# Bad lots needed to isolate a tool: the assumption of equal use

A line has $S\ge2$ process steps, with $k\ge2$ parallel tools at each step. One tool at one step is faulty. Call that step *guilty* and the other $S-1$ steps *innocent*. Given $b$ bad lots, a step shows *complete commonality* if all $b$ lots used the same tool there. An innocent step with complete commonality is a *false suspect*.

The count of false suspects rests on three premises.

1. **Single cause.** Every bad lot has passed through the faulty tool, and whether a lot goes bad is independent of its route through the innocent steps.
2. **Independent routing.** The tool that a lot meets at a step is drawn independently of its other steps and of the other lots.
3. **Equal use.** Each tool of a step receives a lot with probability $1/k$.

We keep the first two premises throughout and drop the third.

## Where equal use enters

> **Predict.** At one innocent step, is the probability that $b$ lots share a tool equal to $k^{-b}$, or is it larger?

By premises 1 and 2, learning that a lot is bad does not change the probabilities of its route at an innocent step. Let $p_j>0$ be the share of tool $j$, with $\sum_j p_j=1$, and take the same set of shares at each innocent step. All $b$ lots use tool $j$ with probability $p_j^b$. Commonality on any of the $k$ tools makes the step a suspect, and these $k$ events exclude one another, so their probabilities add.

The number of false suspects is a sum of $S-1$ indicators, one for each innocent step. Its mean is therefore

$$E(b)=(S-1)\sum_{j=1}^{k}p_j^{\,b}. \tag{1}$$

Premise 3 enters at this point. With $p_j=1/k$ the sum becomes $k\cdot k^{-b}$, which is $k$ times the probability for one named tool. Hence

$$E_0(b)=(S-1)\,k^{1-b}. \tag{2}$$

Choose a tolerance $\varepsilon$ between 0 and 1. Taking logarithms shows that $E_0\le\varepsilon$ is equivalent to

$$b\ge b_0=1+\frac{\ln[(S-1)/\varepsilon]}{\ln k}. \tag{3}$$

The required number of lots is $b_0$ rounded up. By Markov's inequality, the probability of at least one false suspect is then at most $\varepsilon$. The guilty step shows complete commonality by premise 1, so with probability at least $1-\varepsilon$ it is the single step that does.

## Dropping equal use

Write the shares as

$$p_j=\frac{1+\delta_j}{k},\qquad \sum_j\delta_j=0,\qquad \sigma^2=\frac1k\sum_j\delta_j^2 .$$

Here $\delta_j$ is the relative excess load of tool $j$, and $\sigma$ is the coefficient of variation of the shares. Substituting in (1) gives

$$E(b)=E_0(b)\,G(b),\qquad G(b)=\frac1k\sum_j(1+\delta_j)^b. \tag{4}$$

> **Predict.** A busy tool produces more coincidences and a quiet tool fewer. Do the two changes cancel? If they do not, at which power of the imbalance does the correction begin?

For $b>1$ the function $x^b$ is strictly convex at positive $x$, and the numbers $1+\delta_j$ have mean 1. Jensen's inequality then gives $G\ge1$, with equality just when all the shares are equal. Equal use thus gives the smallest mean number of false suspects.

To find the order of the correction, expand each term:

$$(1+\delta_j)^b=1+b\,\delta_j+\frac{b(b-1)}{2}\,\delta_j^2+O(\delta_j^3).$$

The linear terms cancel in the sum because $\sum_j\delta_j=0$. The quadratic terms remain, and at fixed $b$ and $k$

$$G(b)=1+\frac{b(b-1)}{2}\,\sigma^2+O(\sigma^3). \tag{5}$$

This is the first correction. For $b=2$, equation (4) says that two lots share a tool with probability $(1+\sigma^2)/k$. The coefficient $b(b-1)/2$ is the number of pairs among $b$ lots, so at this order each pair adds $\sigma^2$ to the relative excess of false suspects.

## The correction counted in lots

> **Predict.** Under equal use, each extra lot divides the mean number of false suspects by $k$. How many extra lots make up for a factor $G$?

Treat $b$ as a real variable in (1). Each $p_j$ is below 1, so $E(b)$ falls steadily from $S-1$ at $b=1$ towards zero, and $E(b)=\varepsilon$ has one root, $b_*$. Since $E_0(b_0)=\varepsilon$, equation (2) can be written $E_0(b)=\varepsilon\,k^{b_0-b}$. Equation (4) at the root then gives

$$(b_*-b_0)\ln k=\ln G(b_*).$$

By (5), the right side is of order $\sigma^2$, and so is $b_*-b_0$. Replacing $b_*$ by $b_0$ on the right therefore changes that side at order $\sigma^4$. Expanding the logarithm yields

$$b_*=b_0+\Delta b+O(\sigma^3),\qquad \Delta b=\frac{b_0(b_0-1)}{2\ln k}\,\sigma^2. \tag{6}$$

## Size of the correction in a SiC power line

Take a model of a SiC power-device line with $S$ = 150 steps and $k$ = 2 tools per step, and set the tolerance at $\varepsilon$ = 0.05. Equation (3) gives $b_0$ = 12.54, so equal use calls for 13 bad lots. These leave on average 0.0364 false suspects.

With two tools the shares are $(1\pm\delta)/2$, and $\sigma=\delta$. Assume, as a parameter of the model, $\delta$ = 0.1 at each innocent step. The two tools then take 55% and 45% of the lots.

> **Predict.** The correction is quadratic, and $\delta^2$ is 0.01. Do 13 lots still meet the tolerance?

They do not, because these lots form 78 pairs. The first correction in (5) raises the mean number of false suspects by 78%.

The terms left out can be found as well. For two tools the odd powers cancel in (4), and for a whole number $b$ the binomial theorem gives a finite series:

$$G(b)=\frac{(1+\delta)^b+(1-\delta)^b}{2}=1+\binom b2\delta^2+\binom b4\delta^4+\cdots \tag{7}$$

The quartic term is $(b-2)(b-3)\delta^2/12$ times the quadratic one, a ratio of 0.0917 here. The whole series gives an increase of 85.3%, of which the first correction supplies a fraction 0.91. The mean number of false suspects becomes 0.0674, which exceeds the tolerance.

Equation (6) puts the cost at $\Delta b$ = 1.04 lots. Solving $E(b)=\varepsilon$ numerically gives a shift of 0.95. Both lead to 14 lots after rounding up, one more than under equal use. With that many lots the mean is 0.0366, which meets the tolerance.

## Larger imbalances

> **Predict.** As $\delta$ grows, does the first correction overestimate or underestimate $G$?

Every term of (7) is positive, so for $b\ge4$ stopping at the quadratic term underestimates $G$. The table compares the first correction with the full expression for four assumed imbalances. Both columns for $G$ are evaluated at $b$ = 13.

| $\delta$ | Larger share | $G$ from (5) | $G$ from (7) | $b_0+\Delta b$ | Root $b_*$ | Lots needed |
|---|---|---|---|---|---|---|
| 0.05 | 0.525 | 1.195 | 1.199 | 12.80 | 12.80 | 13 |
| 0.1 | 0.550 | 1.780 | 1.853 | 13.59 | 13.49 | 14 |
| 0.2 | 0.600 | 4.120 | 5.377 | 16.72 | 15.66 | 16 |
| 0.4 | 0.700 | 13.48 | 39.69 | 29.25 | 22.43 | 23 |

Rounded up, $b_0+\Delta b$ gives the right number of lots in the first two rows and too many in the last two.

> **Predict.** Which tool contributes most to the sum in (1), and what should then replace $k$ in (3)?

The busiest tool, with share $p_{\max}$, contributes most. The sum is at least its largest term, and each term obeys $p_j^b\le p_j\,p_{\max}^{\,b-1}$ for $b\ge1$. Therefore

$$p_{\max}^{\,b}\le\sum_j p_j^{\,b}\le p_{\max}^{\,b-1}.$$

At $b=b_*$ the sum equals $\varepsilon/(S-1)$. Taking logarithms gives

$$\frac{\ln[(S-1)/\varepsilon]}{\ln(1/p_{\max})}\le b_*\le1+\frac{\ln[(S-1)/\varepsilon]}{\ln(1/p_{\max})}. \tag{8}$$

For $\delta$ = 0.1 in the model line, these bounds are 13.38 and 14.38, and they enclose the root 13.49. The upper bound is (3) with $k$ replaced by $1/p_{\max}$. Under premises 1 and 2, with the same set of shares at each innocent step, that replacement gives a sufficient number of lots at any imbalance. Because the bounds differ by 1, the rounded-up number exceeds the minimum by at most one lot.

The root $b_*$ starts on the upper bound of (8) at equal use and settles onto the lower bound as the busier tool comes to dominate the sum. The figure shows this against $\delta$ for the model line, with $S$ = 150, $k$ = 2 and $\varepsilon$ = 0.05. The estimate $b_0+\Delta b$ follows the root closely up to about $\delta$ = 0.1, but beyond about $\delta$ = 0.2 it exceeds even the upper bound.

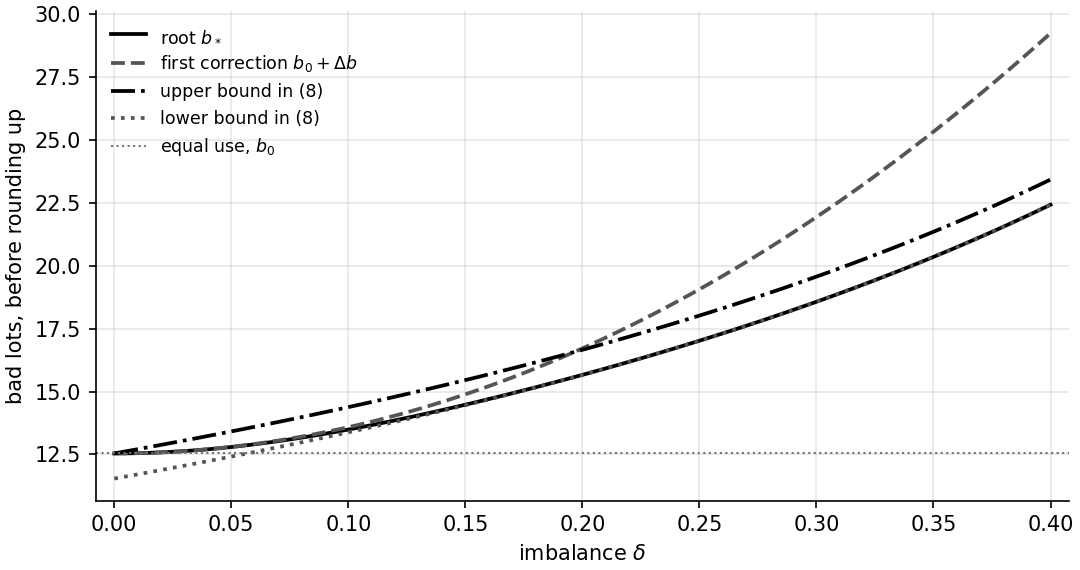

